CRITICAL THICKNESS AND SHEET DENSITY IN THE POLAR-DISCONTINUITY MODEL
NdGaO₃ on SrTiO₃

1. Result

A film of thickness t carries the interface charge density e/(2a²). Moving an electron from the film's valence band to the substrate's conduction band costs the energy Δ when there is no field. Then

  t_c = 2a²εΔ/e²
  n_s = 0 for t ≤ t_c
  n_s = (1 − t_c/t)/(2a²) for t > t_c

t_c: thickness at which transfer starts. n_s: electrons per area at the interface.

2. Conventions

SI units. e > 0, so an electron has charge −e.
z: height above the interface. Substrate at z < 0, film at 0 < z < t, vacuum at z > t.
a: in-plane lattice constant, shared by film and substrate. One in-plane cell has area a².
c: height of one film cell. t = Nc with N whole.
ε = κε₀: absolute permittivity of the film along z; κ is its relative permittivity.
φ: electric potential. F = −dφ/dz: field, positive when it points from interface to surface.
D: electric displacement along z.
n: transferred electrons per area.

3. Premises

P1. The planes carry formal ionic charges and are stacked as SrO, TiO₂ | NdO, GaO₂, NdO, GaO₂, ... The film ends with GaO₂.
P2. Film planes are equally spaced, by c/2.
P3. The film responds linearly, with one permittivity ε.
P4. There is no external field: D = 0 in the vacuum.
P5. There are no charged defects, adsorbates or intermixed layers. Charge is rearranged by electron transfer within the stack.
P6. Transferred electrons form a sheet at z = 0, and the holes they leave form a sheet at z = t.
P7. The lowest empty level at the interface is the substrate's conduction band edge E_c. The highest filled level at the surface is the film's valence band edge E_v(t).
P8. Band filling and confinement cost no energy. The occupation is the one of lowest energy.

The offset energy is taken at the interface:

  Δ = E_c − E_v(0⁺) > 0

With the substrate's gap E_g and its valence band edge E_v,sub, this is Δ = E_g + E_v,sub − E_v(0⁺). So Δ is a gap plus a signed valence band offset.

4. From plane charges to e/(2a²)

Charge per in-plane cell, in units of e:

  SrO: 2 − 2 = 0
  TiO₂: 4 − 4 = 0
  NdO: 3 − 2 = +1
  GaO₂: 3 − 4 = −1

The substrate planes are neutral. The film planes carry ±σ with σ = e/a². Put the planes at

  NdO (+σ): z = kc
  GaO₂ (−σ): z = (k + 1/2)c
  k = 0, 1, ..., N − 1

The total charge is zero. Since D = 0 in the vacuum, Gauss's law gives D = 0 in the substrate too. Going up through the film, D jumps by the charge of each plane crossed:

  above an NdO plane: D = σ
  above a GaO₂ plane: D = 0

Each value holds over half a cell, so the mean over one cell is

  σ₀ = σ/2 = e/(2a²)   (1)

The factor 1/2 comes from this mean. The full plane charge e/a² acts over half the height.

The potential drop across the film follows from the same staircase. A sheet of charge density q_j at z_j adds the field q_j/ε above itself, and hence the drop q_j(t − z_j)/ε up to z = t. Adding all planes,

  φ(0) − φ(t) = (σ/ε) Σ_k [(t − kc) − (t − kc − c/2)]
   = (σ/ε) N c/2
   = σ₀t/ε   (2)

A uniform displacement σ₀ between z = 0 and z = t gives the same drop. It belongs to a sheet +σ₀ at the interface and a sheet −σ₀ at the surface. From here on the film is described by these two sheets, and potentials are cell averages.

5. Band edges before transfer

For n = 0 the field in the film is F₀ = σ₀/ε, pointing toward the surface. The potential falls with z. An electron's potential energy is −eφ, so it rises with z:

  E_v(z) = E_v(0⁺) + eF₀z   (3)

The highest filled level of the film therefore lies at the surface. In the substrate F = 0 and E_c is flat. As t grows, E_v(t) climbs toward E_c. This fixes the direction of transfer: electrons go from surface to interface.

6. Field after transfer

Moving n electrons per area adds −en at z = 0 and +en at z = t. The sheets become

  interface: +(σ₀ − en)
  surface: −(σ₀ − en)

The stack stays neutral, so the fields outside the film stay zero. Gauss's law in the film gives

  F(n) = (σ₀ − en)/ε   (4)

and the potential drop is

  V(n) = F(n)t = (σ₀ − en)t/ε   (5)

Each transferred electron lowers the drop that drives the transfer.

7. Energy of transfer

Take the next electron from E_v(t) to E_c. Its starting level is E_v(0⁺) + eV(n). The energy needed is

  w(n) = E_c − E_v(0⁺) − eV(n)
   = Δ − e(σ₀ − en)t/ε   (6)

Let U(n) be the energy per area relative to n = 0. Integrating w from 0 to n,

  U(n) = nΔ − eσ₀tn/ε + e²tn²/(2ε)   (7)

Completing the square in the last two terms gives

  U(n) = nΔ + [(σ₀ − en)² − σ₀²]t/(2ε)   (8)

The bracket term is the change of the field energy εF²t/2. So (8) is a balance: the offset costs nΔ per area, and the weaker field returns energy.

8. Minimum of the energy

The derivatives of (7) are

  U′(n) = Δ − eσ₀t/ε + e²tn/ε
  U″(n) = e²t/ε > 0

U is strictly convex, so it has one minimum on n ≥ 0. The slope at n = 0 decides where it lies:

  U′(0) = Δ − eσ₀t/ε

Case A: U′(0) ≥ 0. Convexity makes U′(n) > 0 for all n > 0. The minimum is n = 0 and no charge moves.

Case B: U′(0) < 0. The first electrons lower the energy. The minimum is at the zero of U′.

The cases meet where eσ₀t/ε = Δ. With σ₀ from (1),

  e²t_c/(2a²ε) = Δ
  t_c = 2a²εΔ/e²   (9)

Case A is t ≤ t_c, and case B is t > t_c.

9. Sheet density

In case B set U′(n_s) = 0 and solve for n_s:

  e²tn_s/ε = eσ₀t/ε − Δ
  n_s = σ₀/e − εΔ/(e²t)

The first term is 1/(2a²). By (9), εΔ/e² = t_c/(2a²), so

  n_s = (1 − t_c/t)/(2a²),  t > t_c   (10)

At t = t_c this gives n_s = 0, so the density joins case A continuously. For t > t_c it satisfies 0 < n_s < 1/(2a²), so the interface sheet σ₀ − en_s stays positive and the field keeps its direction.

The condition U′(n_s) = 0 is also w(n_s) = 0. By (6) this means E_v(t) = E_c: transfer stops when the two levels are aligned.

10. Consequences

Pinned potential. From w(n_s) = 0,

  V = Δ/e,  F = Δ/(et)  for t > t_c   (11)

Below t_c the field is constant and the drop grows with t. Above t_c the drop is constant and the field falls as 1/t.

Thick-film limit. As t → ∞, n_s → 1/(2a²), which is half an electron per in-plane cell. Half of this limit is reached at t = 2t_c.

Slope at onset. Differentiating (10),

  dn_s/dt = t_c/(2a²t²)

Just above t_c this equals 1/(2a²t_c) = e²/(4a⁴εΔ). Below t_c it is zero. The density is continuous at t_c, and its slope jumps.

Straight-line form. As a function of 1/t,

  n_s = 1/(2a²) − (εΔ/e²)(1/t)   (12)

The intercept depends on a alone. The slope depends on the product εΔ, so densities at several thicknesses fix this product but do not separate ε from Δ.

Energy gained. From U′(n_s) = 0, Δ − eσ₀t/ε = −e²tn_s/ε. Inserting this in (7),

  U(n_s) = −e²tn_s²/(2ε)   (13)

The gain vanishes at t_c as the square of n_s.

Substrate permittivity. D = 0 for z < 0, both before and after transfer. With the electrons in a sheet at z = 0, the permittivity of SrTiO₃ does not enter t_c or n_s. The ε in (9) is the film's.

Whole cells. The film grows in steps of c. Transfer needs Nc > t_c, so the thinnest film with transferred charge has

  N_min = floor(t_c/c) + 1   (14)

11. What band filling changes

Drop the filling part of P8 and keep the other premises. Let the electron sheet have a constant density of states g per area and energy above E_c. Then n electrons fill the levels up to n/g above the edge, and the filling energy per area is

  ∫₀^(n/g) g x dx = n²/(2g)

Adding this to U(n) adds n/g to U′(n). It is zero at n = 0, so U′(0) and t_c are unchanged. The new minimum obeys

  n(e²t/ε + 1/g) = e²tn_s/ε

with n_s from (10). Hence

  n = n_s/[1 + ε/(e²gt)]   (15)

For finite g the density lies below n_s. The ideal density (10) is the limit g → ∞.

12. Numerical illustration: NdGaO₃ on SrTiO₃

Inputs

The film is taken as coherent with the substrate, so a is the lattice constant of SrTiO₃: a = 3.905 Å at room temperature (compiled value, Yubo Zhang 2017).

The film parameters are assumed for the model:
  relative permittivity κ = 20
  offset energy Δ = 3 eV
  cell height c = 3.9 Å

The results below are therefore those of the model, not measured properties of NdGaO₃.

Step 1: limiting density and field before transfer

  1/(2a²) = 3.28 × 10¹⁴ cm⁻²
  F₀ = e/(2a²ε) = 2.97 V/nm

Step 2: critical thickness

  t_c = 2a²εΔ/e² = 1.01 nm
  t_c/c = 2.59
  N_min = 3

Step 3: a film of N = 6 cells

  t = Nc = 2.34 nm, which exceeds t_c
  t_c/t = 0.432
  n_s = (1 − t_c/t)/(2a²) = 1.86 × 10¹⁴ cm⁻²
  n_s a² = 0.284 electrons per in-plane cell

Step 4: check by level alignment

  F = e[1/(2a²) − n_s]/ε = 1.28 V/nm
  eFt = 3 eV

This equals Δ, as (11) requires. By (13) the transfer lowers the energy by 0.560 eV per in-plane cell.

Step 5: the same model at other thicknesses

  N | t in nm | n_s in cm⁻²
  2 | 0.780 | 0
  3 | 1.17 | 4.45 × 10¹³
  6 | 2.34 | 1.86 × 10¹⁴
  12 | 4.68 | 2.57 × 10¹⁴

The film of 2 cells is thinner than t_c and stays without transferred charge. The film of 3 cells is the thinnest with an electron sheet. From there the density rises toward 1/(2a²).

The sheet density stays at zero up to t_c = 1.01 nm, sets off there with a kink, and then flattens as it approaches the limit 1/(2a²) from below. Plotted is n_s against the film thickness t, taken as continuous, with a = 3.905 Å, κ = 20 and Δ = 3 eV held fixed.

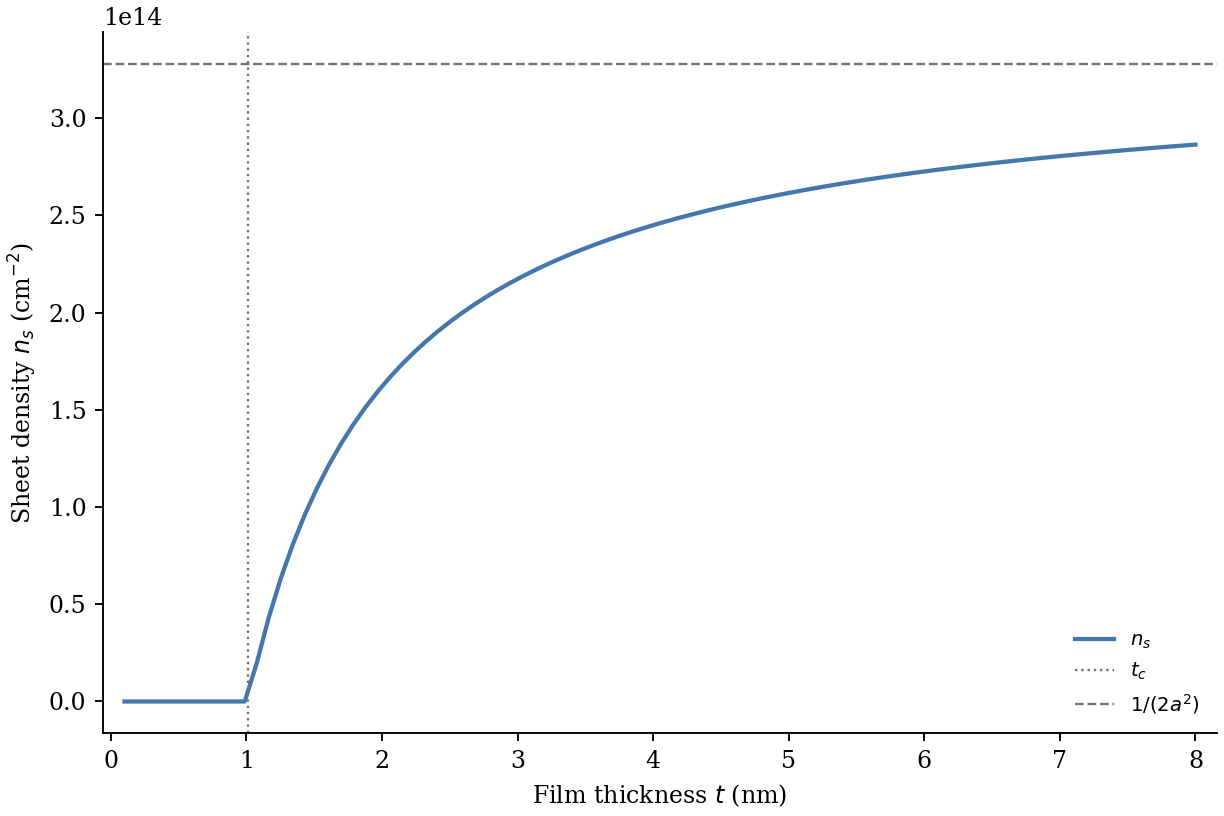

